\section*{Axial approximation and $2\times2$ block form of the $\Gamma_8$ valence bands for the $[001]$ axis}

\subsection*{Conventions and premises}

The axes $x,y,z$ lie along the cube edges, $z\parallel[001]$. The in-plane wave vector is $k_\pm=k_x\pm ik_y=k_\parallel e^{\pm i\varphi}$ with $k_\parallel>0$ and $0\le\varphi<2\pi$. Energies are hole energies, counted positive from the $\Gamma_8$ edge into the valence band. Further, $\beta=\hbar^2/2m_0$ with the free-electron mass $m_0$, and $\{X,Y\}=\tfrac12(XY+YX)$.

The premises are an unstrained crystal, the four $\Gamma_8$ states alone, no terms linear in $\mathbf k$, and no magnetic field. The starting point is then the Luttinger Hamiltonian
\begin{equation}
\begin{aligned}
H=\beta\Big[&\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\big(k_x^2J_x^2+k_y^2J_y^2+k_z^2J_z^2\big)\\
&-4\gamma_3\big(k_xk_y\{J_x,J_y\}+k_yk_z\{J_y,J_z\}+k_zk_x\{J_z,J_x\}\big)\Big],
\end{aligned}
\label{lutt}
\end{equation}
where $J_i$ are the dimensionless spin-$\tfrac32$ matrices in the basis $|1\rangle,\dots,|4\rangle$ with $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$. The phases are fixed by $J_\pm|m\rangle=\sqrt{15/4-m(m\pm1)}\,|m\pm1\rangle$. The parameters satisfy $0<\gamma_2<\gamma_3$, and
\begin{equation}
\bar\gamma=\tfrac12(\gamma_2+\gamma_3),\qquad w=\tfrac12(\gamma_3-\gamma_2).
\label{gw}
\end{equation}

\subsection*{Statement}

\textbf{(a) Matrix form.} The Hamiltonian is
\begin{equation}
H=\begin{pmatrix}P+Q&-S&R&0\\-S^*&P-Q&0&R\\R^*&0&P-Q&S\\0&R^*&S^*&P+Q\end{pmatrix},
\label{matrix}
\end{equation}
\begin{equation}
\begin{aligned}
P&=\beta\gamma_1(k_\parallel^2+k_z^2),& Q&=\beta\gamma_2(k_\parallel^2-2k_z^2),\\
S&=2\sqrt3\beta\gamma_3k_-k_z,& R&=-\sqrt3\beta\,(\bar\gamma k_-^2-wk_+^2),
\end{aligned}
\label{entries}
\end{equation}
\begin{equation}
|R|^2=3\beta^2k_\parallel^4\left(\bar\gamma^2+w^2-2\bar\gamma w\cos4\varphi\right).
\label{warp}
\end{equation}

\textbf{(b) Axial approximation.} Dropping $w$ in $R$, while keeping $\gamma_2$ in $Q$ and $\gamma_3$ in $S$, makes $H$ commute with $F_z=J_z+L_z$, where $L_z=-i\,\partial/\partial\varphi$ acts on functions of $\mathbf k$.

\textbf{(c) Blocks.} Let $s=2\sqrt3\beta\gamma_3k_\parallel k_z$, which is $|S|$ for $k_z\ge0$ and $-|S|$ for $k_z<0$. A unitary map that depends on $\varphi$ turns $H$ into two blocks, $\tau=\pm1$:
\begin{equation}
H_\tau=\begin{pmatrix}P+Q&|R|-i\tau s\\|R|+i\tau s&P-Q\end{pmatrix},
\qquad E_\pm=P\pm\sqrt{Q^2+|R|^2+s^2}.
\label{blocks}
\end{equation}
This holds with and without $w$. In the axial approximation $|R|=\sqrt3\beta\bar\gamma k_\parallel^2$, so the blocks do not depend on $\varphi$.

\subsection*{Proof of (a)}

\emph{Diagonal.} For $m=\pm\tfrac32$ the diagonal element of $J_z^2$ is $\tfrac94$, and those of $J_x^2$ and $J_y^2$ are $\tfrac12(\tfrac{15}4-\tfrac94)=\tfrac34$. Equation \eqref{lutt} then gives
\begin{equation}
\beta\left[\gamma_1k^2+\gamma_2\big(\tfrac52-\tfrac32\big)k_\parallel^2+\gamma_2\big(\tfrac52-\tfrac92\big)k_z^2\right]=P+Q .
\end{equation}
For $m=\pm\tfrac12$ the elements are $\tfrac14$ and $\tfrac74$, and the same sum gives $P-Q$.

\emph{Terms with $J_\pm^2$.} From $J_\pm=J_x\pm iJ_y$,
\begin{equation}
J_x^2-J_y^2=\tfrac12(J_+^2+J_-^2),\qquad \{J_x,J_y\}=\frac{J_+^2-J_-^2}{4i}.
\end{equation}
The part of $k_x^2J_x^2+k_y^2J_y^2$ that changes $m$ is $\tfrac12(k_x^2-k_y^2)(J_x^2-J_y^2)$. The coefficient of $J_+^2$ in $H$ is therefore
\begin{equation}
\beta\left[-\tfrac12\gamma_2(k_x^2-k_y^2)+i\gamma_3k_xk_y\right].
\end{equation}
Both nonzero elements, $\langle1|J_+^2|3\rangle$ and $\langle2|J_+^2|4\rangle$, equal $2\sqrt3$. Hence
\begin{equation}
R=-\sqrt3\beta\left[\gamma_2(k_x^2-k_y^2)-2i\gamma_3k_xk_y\right].
\end{equation}
Inserting $\gamma_2=\bar\gamma-w$, $\gamma_3=\bar\gamma+w$ and $k_\pm^2=k_x^2-k_y^2\pm2ik_xk_y$ gives $R$ in \eqref{entries}.

\emph{Terms with $J_\pm J_z$.} Since $k_xJ_x+k_yJ_y=\tfrac12(k_-J_++k_+J_-)$, the remaining terms are
\begin{equation}
-2\beta\gamma_3k_z\left(k_-\{J_+,J_z\}+k_+\{J_-,J_z\}\right).
\end{equation}
The elements of $\{J_+,J_z\}$ are $\sqrt3$ between $|1\rangle$ and $|2\rangle$, $0$ between $|2\rangle$ and $|3\rangle$, and $-\sqrt3$ between $|3\rangle$ and $|4\rangle$. They yield $-S$, $0$ and $+S$. The lower triangle follows from Hermiticity, which completes \eqref{matrix}.

\emph{Modulus.} Factoring out one phase,
\begin{equation}
R=-\sqrt3\beta k_\parallel^2e^{-2i\varphi}\left(\bar\gamma-we^{4i\varphi}\right),
\label{phase}
\end{equation}
and the squared modulus of the bracket is $\bar\gamma^2+w^2-2\bar\gamma w\cos4\varphi$. This is \eqref{warp}.

\subsection*{Proof of (b)}

Since $J_z$ is diagonal and $L_z$ differentiates,
\begin{equation}
[F_z,H]_{mm'}=\left(m-m'-i\frac{\partial}{\partial\varphi}\right)H_{mm'} .
\end{equation}
The diagonal elements do not depend on $\varphi$ and give zero. For $\pm S\propto e^{-i\varphi}$ the bracket is $1-1=0$. In $R$, where $m-m'=2$, the term with $k_-^2$ gives $2-2=0$ and the term with $k_+^2$ gives $2+2=4$. Thus
\begin{equation}
[F_z,H]_{13}=[F_z,H]_{24}=4\sqrt3\,\beta\,w\,k_+^2 .
\label{comm}
\end{equation}
The commutator of two Hermitian operators is anti-Hermitian, so the lower triangle follows. All elements vanish when $w$ is dropped.

\subsection*{Proof of (c)}

\emph{Removing the phases.} By \eqref{phase}, $R=-|R|e^{-2i\varphi+i\eta}$, where $\eta$ is the argument of $\bar\gamma-we^{4i\varphi}$. This number is nonzero because $\bar\gamma>w$. In the axial approximation $\eta=0$. Define
\begin{equation}
D=\mathrm{diag}\left(e^{-i(3\varphi-\eta)/2},\,e^{-i(\varphi-\eta)/2},\,e^{i(\varphi-\eta)/2},\,e^{i(3\varphi-\eta)/2}\right).
\end{equation}
The phase differences between entries 1 and 2 and between 3 and 4 are $-\varphi$, as in $S$. Those between 1 and 3 and between 2 and 4 are $-2\varphi+\eta$, as in $-R$. Therefore
\begin{equation}
D^\dagger HD=\begin{pmatrix}P+Q&-s&-|R|&0\\-s&P-Q&0&-|R|\\-|R|&0&P-Q&s\\0&-|R|&s&P+Q\end{pmatrix}.
\label{real}
\end{equation}

\emph{Combining equal diagonals.} Take the orthonormal vectors
\begin{equation}
u_\tau=\frac{|1\rangle-i\tau|4\rangle}{\sqrt2},\qquad
v_\tau=\frac{i\tau|2\rangle-|3\rangle}{\sqrt2}.
\end{equation}
Applying \eqref{real} to $u_\tau$ gives $(P+Q)u_\tau$ plus
\begin{equation}
\frac{(-s+i\tau|R|)\,|2\rangle+(-|R|-i\tau s)\,|3\rangle}{\sqrt2}=(|R|+i\tau s)\,v_\tau ,
\end{equation}
where $\tau^2=1$ was used. Likewise $v_\tau$ goes into $(P-Q)v_\tau+(|R|-i\tau s)u_\tau$. Each pair $u_\tau,v_\tau$ is thus mapped into itself, with the matrix $H_\tau$ of \eqref{blocks}. The unitary map has the columns $Du_+,Dv_+,Du_-,Dv_-$.

\emph{Energies.} The matrix $H_\tau-P$ has zero trace, and its square is $(Q^2+|R|^2+s^2)$ times the unit matrix. Its eigenvalues are the two square roots, for either $\tau$, so each energy is doubly degenerate. $\square$

\subsection*{Consequences}

\textbf{Layer on (001).} Add a potential $V(z)$, keep the $\gamma_i$ independent of $z$, and replace $k_z$ by $-i\,d/dz$. The map contains $\varphi$ but not $z$, so it commutes with $V$ and $d/dz$. The steps above are linear in $s$, and the blocks persist as operators:
\begin{equation}
H_\tau=\begin{pmatrix}P+Q+V&|R|-2\sqrt3\,\tau\beta\gamma_3k_\parallel\,\tfrac{d}{dz}\\|R|+2\sqrt3\,\tau\beta\gamma_3k_\parallel\,\tfrac{d}{dz}&P-Q+V\end{pmatrix}.
\end{equation}

\textbf{Position of the axial energies.} By \eqref{warp}, $|R|$ runs from $\sqrt3\beta\gamma_2k_\parallel^2$ at $\varphi=0$ to $\sqrt3\beta\gamma_3k_\parallel^2$ at $\varphi=\pi/4$. The axial value, with $\bar\gamma$, lies between them, so each axial energy lies between the energies for these two directions. The average of $|R|^2$ over $\varphi$ is $3\beta^2k_\parallel^4(\bar\gamma^2+w^2)$, which exceeds the axial value by $3\beta^2k_\parallel^4w^2$.

\subsection*{Numerical illustration: silicon, (001) plane}

The model uses the assumed parameters $\gamma_1=4.3$, $\gamma_2=0.3$ and $\gamma_3=1.4$. They give $\bar\gamma=0.850$, $w=0.550$ and $w/\bar\gamma=0.647$. The wave vector has $k_\parallel=0.2\ \mathrm{nm}^{-1}$ and $k_z=0.1\ \mathrm{nm}^{-1}$. Equation \eqref{blocks} yields the following hole energies.

\begin{center}
\begin{tabular}{lccc}
 & $|R|$ (meV) & $E_-$ (meV) & $E_+$ (meV)\\ \hline
with $w$, $\varphi=0$ & 0.792 & 4.41 & 12.0\\
axial, any $\varphi$ & 2.24 & 3.86 & 12.5\\
with $w$, $\varphi=\pi/4$ & 3.70 & 2.96 & 13.4
\end{tabular}
\end{center}

All six energies lie below the split-off edge, which on this scale sits at the compiled spin-orbit splitting of 0.044 eV (300 K; Ioffe Institute NSM archive). In this model the axial $E_-$ is 12\% below the value with $w$ at $\varphi=0$ and 30\% above the value with $w$ at $\varphi=\pi/4$.

Dropping $w$ in $R$ removes the dependence of the energies on $\varphi$, as the plot shows for the upper level $E_+$ and the lower level $E_-$ at fixed $k_\parallel=0.2\ \mathrm{nm}^{-1}$ and $k_z=0.1\ \mathrm{nm}^{-1}$, with the silicon parameters above. With $w$, the two levels are closest at $\varphi=0$ and $\pi/2$ and farthest apart at $\varphi=\pi/4$; each crosses its constant axial value in between.

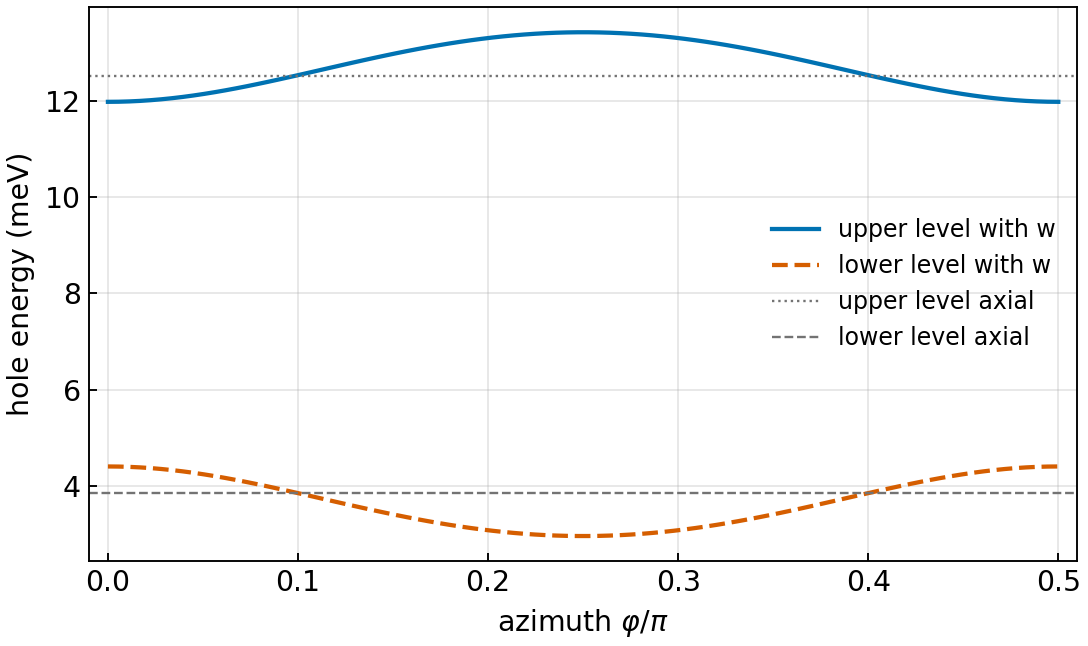

